\section*{Tomita sum rule and Kirste--Porod correction}

\subsection*{1. Premises and conventions}

Two phases fill a large volume $V$ in $d\ge 2$ dimensions. The indicator $\eta(\mathbf x)$ is 1 in phase 1 and 0 in phase 2. Angle brackets without index denote the average over $V$ for $V\to\infty$, where terms from the outer boundary drop out. The volume fraction is $\phi=\langle\eta\rangle$ and the interface area per volume is $s$.

The correlation function, averaged over the directions of $\mathbf r$, is
\begin{equation}
g(r)=\langle \eta(\mathbf x)\,\eta(\mathbf x+\mathbf r)\rangle-\phi^2 ,
\end{equation}
and the structure factor is
\begin{equation}
S(k)=\int d^dr\; e^{-i\mathbf k\cdot\mathbf r}\,g(r).
\end{equation}
The area of the unit sphere in $m$ dimensions is $\omega_m=2\pi^{m/2}/\Gamma(m/2)$, so $\omega_1=2$, $\omega_2=2\pi$, $\omega_3=4\pi$.

Premises on the interface:
\begin{itemize}
\item \emph{Sharp and smooth.} $\eta$ jumps across closed smooth surfaces. Near each interface point the surface is the graph of a height function over its tangent plane, with derivatives bounded uniformly over the interface.
\item \emph{Non-touching.} There is a length $\delta>0$ such that the ball of radius $\delta$ about any interface point contains one such sheet and no other.
\end{itemize}
The average over interface points, weighted by area, is written $\langle\cdot\rangle_S$.

\subsection*{2. The Laplacian of $g$ as an interface integral}

Differentiate $g$ twice with respect to $\mathbf r$ and shift one derivative to the other factor by translation of the average:
\begin{equation}
\nabla^2 g=-\langle\nabla\eta(\mathbf x)\cdot\nabla\eta(\mathbf x+\mathbf r)\rangle .
\end{equation}
The gradient of $\eta$ is $-\mathbf n$ times a delta function on the interface, with $\mathbf n$ the unit normal pointing out of phase 1. The two minus signs cancel in the product. Averaging $\delta(\mathbf r-(\mathbf x'-\mathbf x))$ over directions gives $\delta(|\mathbf x'-\mathbf x|-r)/(\omega_d r^{d-1})$. Hence
\begin{equation}
\nabla^2 g=-\frac{1}{V\omega_d r^{d-1}}\int dS\int dS'\;\mathbf n\cdot\mathbf n'\;\delta(|\mathbf x'-\mathbf x|-r).
\label{lap}
\end{equation}

Fix $\mathbf x$. The quantity $\mathbf n\cdot\mathbf n'\,dS'$ is the area element $dS'$ projected onto the tangent plane at $\mathbf x$. Let $Q(r)$ be the projected area of the interface inside the ball of radius $r$ about $\mathbf x$. The inner integral is then $dQ/dr$, and
\begin{equation}
\frac{1}{r^{d-1}}\frac{d}{dr}\left(r^{d-1}\frac{dg}{dr}\right)=-\frac{s}{\omega_d r^{d-1}}\left\langle\frac{dQ}{dr}\right\rangle_S .
\end{equation}
Multiply by $r^{d-1}$ and integrate from 0, where $Q=0$. An integration constant would add a term proportional to $r^{1-d}$ to $g'$ and make $g$ diverge at $r=0$, but $|g|\le 1$. The constant is therefore zero:
\begin{equation}
g'(r)=-\frac{s}{\omega_d}\,\frac{\langle Q(r)\rangle_S}{r^{d-1}} .
\label{gprime}
\end{equation}

\subsection*{3. Local geometry: no $r^2$ term}

Take $r<\delta$, so that one sheet contributes. Use polar coordinates $(\rho,\mathbf e)$ in the tangent plane at $\mathbf x$, with $\mathbf e$ a unit vector. The height of the sheet is
\begin{equation}
h(\rho,\mathbf e)=\tfrac12\kappa(\mathbf e)\rho^2+O(\rho^3),
\end{equation}
where $\kappa(\mathbf e)$ is the normal curvature along $\mathbf e$. The sheet leaves the ball where $\rho^2+h^2=r^2$. Since $h^2=\frac14\kappa^2\rho^4+O(\rho^5)$,
\begin{equation}
\rho^2=r^2-\tfrac14\kappa^2(\mathbf e)\,r^4+O(r^5).
\label{rho}
\end{equation}
The projected area in the ball is
\begin{equation}
Q(r)=\frac{1}{d-1}\int d\mathbf e\;\rho(r,\mathbf e)^{d-1}
=\frac{\omega_{d-1}}{d-1}\,r^{d-1}+O(r^{d+1}).
\end{equation}
There is no term $r^d$, because the height starts quadratically and enters squared. Insert this in \eqref{gprime} and integrate:
\begin{equation}
g(r)=\phi(1-\phi)-b\,s\,r+O(r^3),\qquad b=\frac{\omega_{d-1}}{(d-1)\,\omega_d}.
\label{small}
\end{equation}
The value at $r=0$ follows from $\eta^2=\eta$. The $r^2$ term is absent. For $d=3$, $b=1/4$; for $d=2$, $b=1/\pi$.

\subsection*{4. The Porod constant}

The linear term gives $-\nabla^2 g=(d-1)bs/r+O(r)$. To transform $1/r$, write it as a sum of Gaussians:
\begin{equation}
\frac1r=\frac{2}{\sqrt\pi}\int_0^\infty \frac{dv}{v^2}\,e^{-r^2/v^2}.
\end{equation}
The transform of $e^{-r^2/v^2}$ is $\pi^{d/2}v^d e^{-k^2v^2/4}$. The remaining integral is
\begin{equation}
\int_0^\infty dv\,v^{d-2}e^{-k^2v^2/4}=2^{d-2}\,\Gamma\!\left(\tfrac{d-1}{2}\right)k^{1-d}.
\end{equation}
So $1/r$ has the transform $2^{d-1}\pi^{(d-1)/2}\Gamma(\frac{d-1}{2})\,k^{1-d}$. Multiply by
\begin{equation}
(d-1)bs=\frac{\omega_{d-1}}{\omega_d}s=\frac{\Gamma(d/2)}{\sqrt\pi\,\Gamma(\frac{d-1}{2})}\,s .
\end{equation}
The product is $A\,k^{1-d}$ with
\begin{equation}
A=2^{d-1}\pi^{(d-2)/2}\,\Gamma(d/2)\,s .
\label{A}
\end{equation}
This defines the Porod constant $A$. For $d=3$, $A=2\pi s$; for $d=2$, $A=2s$. Since $-\nabla^2g$ has the transform $k^2S$, the linear term of $g$ contributes $A/k^{d+1}$ to $S$.

\subsection*{5. The sum rule}

Let $W_\sigma(r)=(2\pi\sigma^2)^{-d/2}e^{-r^2/2\sigma^2}$, a normalised Gaussian with transform $e^{-\sigma^2k^2/2}$. Parseval's theorem gives
\begin{equation}
\int\!\frac{d^dk}{(2\pi)^d}\,e^{-\sigma^2k^2/2}\left[k^2S-\frac{A}{k^{d-1}}\right]
=\int\! d^dr\,W_\sigma(r)\,B(r),
\label{pars}
\end{equation}
\begin{equation}
B(r)=-\nabla^2g-\frac{(d-1)bs}{r}.
\end{equation}
On the right, $\nabla^2g$ is understood with its derivatives moved onto $W_\sigma$ wherever $g$ is not smooth.

Split the right side at a fixed radius below $\delta$.
\begin{itemize}
\item \emph{Outer part.} With the Laplacian on $W_\sigma$, every term, including the surface terms at the splitting radius, is a bounded function times powers of $r$ and $1/\sigma$ times a Gaussian. It vanishes as $\sigma\to0$.
\item \emph{Inner part.} By \eqref{small}, $B(r)=O(r)$. The Gaussian average of $r$ is proportional to $\sigma$, so this part vanishes too.
\end{itemize}
In spherical coordinates the left side of \eqref{pars} is $\omega_d/(2\pi)^d$ times an integral over $k$ with weight $k^{d-1}$. Therefore
\begin{equation}
\boxed{\;\lim_{\sigma\to0}\int_0^\infty dk\;e^{-\sigma^2k^2/2}\left[k^{d+1}S(k)-A\right]=0\;}
\label{tomita}
\end{equation}

\emph{The window and the plain integral.} Let $I(K)=\int_0^K dk\,[k^{d+1}S-A]$. One integration by parts turns the windowed integral into
\begin{equation}
\int_0^\infty dK\;\sigma^2K\,e^{-\sigma^2K^2/2}\,I(K).
\label{mean}
\end{equation}
The weight has total 1 and moves to infinite $K$ as $\sigma\to0$. If $I(K)$ converges, \eqref{mean} tends to its limit, and
\begin{equation}
\int_0^\infty dk\left[k^{d+1}S(k)-A\right]=0 .
\end{equation}
If $I(K)$ keeps oscillating, \eqref{tomita} states that its weighted mean vanishes.

\emph{Role of the missing term.} Suppose a function $g$ had an additional term $c_2r^2$. Since $\nabla^2r^2=2d$, $B(0)=-2d\,c_2$, and the right side of \eqref{tomita} would become
\begin{equation}
-2d\,c_2\,\frac{(2\pi)^d}{\omega_d}.
\end{equation}
Test this with the function $g=e^{-r/\ell}$ in $d=3$. It has $c_2=1/(2\ell^2)$, $S=8\pi\ell^3/(1+k^2\ell^2)^2$ and $A=8\pi/\ell$. The formula gives $-6\pi^2/\ell^2$. Direct integration with $x=k\ell$ gives
\begin{equation}
\frac{8\pi}{\ell^2}\int_0^\infty dx\left[\frac{x^4}{(1+x^2)^2}-1\right]=\frac{8\pi}{\ell^2}\left(-\frac{3\pi}{4}\right)=-\frac{6\pi^2}{\ell^2},
\end{equation}
in agreement. This $g$ therefore violates the premises of Section 1.

\subsection*{6. The cubic term in $d=3$}

Let $C_1,C_2$ be the principal curvatures. With $\theta$ measured from the first principal direction, Euler's formula reads $\kappa=C_1\cos^2\theta+C_2\sin^2\theta$. The averages of $\cos^4\theta$ and $\sin^4\theta$ are $3/8$, that of $\cos^2\theta\sin^2\theta$ is $1/8$. Thus
\begin{equation}
M\equiv\frac{1}{2\pi}\int_0^{2\pi}\kappa^2d\theta
=\frac{3C_1^2+3C_2^2+2C_1C_2}{8}
=\frac{(C_1+C_2)^2}{4}+\frac{(C_1-C_2)^2}{8}.
\end{equation}
From \eqref{rho},
\begin{equation}
Q=\frac12\int_0^{2\pi}\rho^2d\theta=\pi r^2-\frac{\pi}{4}M r^4+O(r^6).
\label{Q3}
\end{equation}

The order of the remainder follows from a symmetry. The labels $(\rho,\mathbf e)$ and $(-\rho,-\mathbf e)$ denote the same point of the plane, so $h(-\rho,-\mathbf e)=h(\rho,\mathbf e)$. If $\rho(r,\mathbf e)$ is the smooth solution of $\rho^2+h^2=r^2$ that starts as $r$, then $-\rho(-r,-\mathbf e)$ is also a solution that starts as $r$. The two coincide. Integration over $\mathbf e$ then makes $Q$ even in $r$, which removes the $r^5$ term.

Insert \eqref{Q3} in \eqref{gprime} with $\omega_3=4\pi$ and integrate:
\begin{equation}
g(r)=\phi(1-\phi)-\frac{s}{4}\,r+\frac{s\langle M\rangle_S}{48}\,r^3+O(r^5).
\label{cubic}
\end{equation}

\emph{Check with unequal curvatures.} On a straight cylinder of radius 1, a point at azimuth $\varphi$ and axial distance $z$ from $\mathbf x$ lies at squared distance $4\sin^2(\varphi/2)+z^2$ and has $\mathbf n\cdot\mathbf n'=\cos\varphi$. Integrate over $z$ and substitute $2\sin(\varphi/2)=r\sin t$:
\begin{equation}
Q=4r^2\int_0^{\pi/2}dt\;\cos^2t\;\frac{1-\frac12r^2\sin^2t}{\sqrt{1-\frac14r^2\sin^2t}}
=\pi r^2-\frac{3\pi}{32}r^4+O(r^6).
\end{equation}
Comparison with \eqref{Q3} gives $M=3/8$, the value of the general formula for $C_1=1$, $C_2=0$.

\subsection*{7. The Kirste--Porod tail}

In $d=3$ the angular integration gives
\begin{equation}
S(k)=\frac{4\pi}{k}\int_0^\infty dr\,f(r)\sin kr,\qquad f(r)=r\,g(r).
\end{equation}
Assume first that $g$ is smooth for $r>0$ and that $f$ and its derivatives are integrable and vanish at infinity. Repeated integration by parts yields
\begin{equation}
\int_0^\infty dr\,f\sin kr=\frac{f(0)}{k}-\frac{f''(0)}{k^3}+\frac{f''''(0)}{k^5}+O(k^{-7}).
\end{equation}
From \eqref{cubic}, $f(0)=0$, $f''(0)=-s/2$ and $f''''(0)=4!\,s\langle M\rangle_S/48=s\langle M\rangle_S/2$. With $A=2\pi s$,
\begin{equation}
\boxed{\;S(k)=\frac{A}{k^4}+\frac{A}{k^6}\left\langle\frac{(C_1+C_2)^2}{4}+\frac{(C_1-C_2)^2}{8}\right\rangle_S+O(k^{-8})\;}
\label{kp}
\end{equation}
Then $k^4S-A$ falls as $k^{-2}$, and the plain sum-rule integral converges.

If $g$ has a kink in some derivative at $r_0>0$, split the integral there. The additional boundary terms carry $\sin kr_0$ or $\cos kr_0$. The non-oscillating part of the tail is still given by \eqref{kp}.

\subsection*{8. Approach to the sum rule}

The same curvature average fixes how the windowed integral goes to zero. By \eqref{cubic}, with $\nabla^2r^3=12r$,
\begin{equation}
B(r)=-\tfrac14 s\langle M\rangle_S\,r+O(r^3).
\end{equation}
The average of $r$ under $W_\sigma$ in $d=3$ is $2\sigma\sqrt{2/\pi}$. Multiply by $(2\pi)^3/(4\pi)=2\pi^2$ and use $s=A/2\pi$:
\begin{equation}
I_\sigma\equiv\int_0^\infty dk\,e^{-\sigma^2k^2/2}\,[k^4S-A]
=-\sqrt{\frac{\pi}{2}}\;A\,\langle M\rangle_S\,\sigma+O(\sigma^3).
\label{window}
\end{equation}

\subsection*{9. Dilute equal spheres}

Let phase 1 consist of separate spheres of radius $R$ with number density $n$. Correlations between different spheres enter $g$ at order $n^2$; the dilute premise keeps the first order in $n$. Then $S$ is $n$ times the squared amplitude of one sphere:
\begin{equation}
S(k)=n\left[\int_0^R dr\,4\pi r^2\frac{\sin kr}{kr}\right]^2
=n\left[\frac{4\pi(\sin kR-kR\cos kR)}{k^3}\right]^2 .
\end{equation}
Here $\phi=\frac43\pi R^3n$, $s=4\pi R^2n=3\phi/R$ and $A=6\pi\phi/R$. With $x=kR$,
\begin{equation}
\frac{k^4S}{A}=2\left(\cos x-\frac{\sin x}{x}\right)^2
=1+\frac{1}{x^2}+\cos2x-\frac{2\sin2x}{x}-\frac{\cos2x}{x^2}.
\end{equation}
The non-oscillating part is $1+1/(kR)^2$. This is \eqref{kp} with $C_1=C_2=1/R$, for which $M=1/R^2$.

The term $\cos2x$ does not decay, so the plain integral has no limit. Integration up to $K$, with $X=KR$, gives
\begin{equation}
I(K)=\frac{A}{R}\left[\frac{\sin2X}{2}-\frac{2\sin^2X}{X}\right],
\label{run}
\end{equation}
as differentiation confirms. The first term oscillates about zero and the second decays, so the mean in \eqref{mean} vanishes as $\sigma\to0$.

For spheres $B$ follows in full. A point of the sphere at distance $r$ from $\mathbf x$ has depth $r^2/(2R)$ below the tangent plane, so $Q=\pi(r^2-r^4/4R^2)$ up to $r=2R$. Hence $B=-sr/(4R^2)$ for $r<2R$, without higher powers. Corrections to the linear term of \eqref{window} arise from $r>2R$ and carry the factor $e^{-2R^2/\sigma^2}$.

\subsection*{10. Numerical illustration: Co spheres in Cu}

A Cu wiring line contains dilute, equal, spherical Co particles. The model assumes a radius $R=$ 5 nm and a volume fraction $\phi=$ 0.01. Since $S$ refers to the indicator, no material constant enters; a constant contrast factor would multiply $S$ and $A$ alike.

\begin{itemize}
\item Number density: $n=$ 1.91 × 10⁻⁵ nm$^{-3}$.
\item Interface per volume: $s=3\phi/R=$ 0.00600 nm$^{-1}$.
\item Porod constant: $A=2\pi s=$ 0.0377 nm$^{-1}$.
\item Kirste--Porod term at $k=$ 2 nm$^{-1}$, relative to $A/k^4$: $1/(kR)^2=$ 1.0 \%.
\end{itemize}

Cut the plain integral at $K=$ 2 nm$^{-1}$. Equation \eqref{run} gives $I(K)=$ 0.00300 nm$^{-2}$, a value set by the phase of the oscillation at the cut.

Now apply the window with $\sigma=$ 1 nm. Numerical integration of the sphere formula gives $I_\sigma=$ −0.00189 nm$^{-2}$, and the linear law \eqref{window} gives −0.00189 nm$^{-2}$. The windowed value is smaller in magnitude than the cut one and has the opposite sign. Solving \eqref{window} for the curvature average returns the radius:
\begin{equation}
R=\langle M\rangle_S^{-1/2}=\left(-\sqrt{\frac{\pi}{2}}\,\frac{A\,\sigma}{I_\sigma}\right)^{1/2},
\end{equation}
which evaluates to 5.00 nm, the radius assumed at the start.

The cut $K$ is varied in the plot of the plain integral $I(K)$, with $R=$ 5 nm and $\phi=$ 0.01 held fixed; the horizontal line marks the windowed value $I_\sigma$ for $\sigma=$ 1 nm. The plain integral keeps oscillating without settling to a limit, and its value at $K=$ 2 nm$^{-1}$ is just one point of this oscillation.

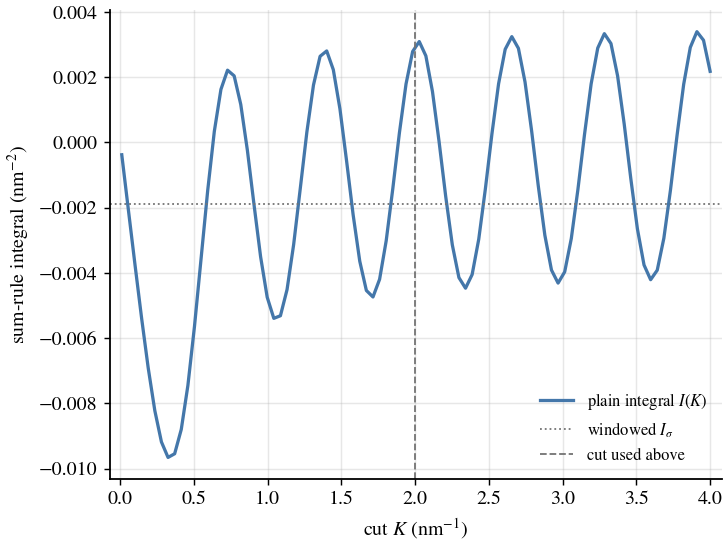

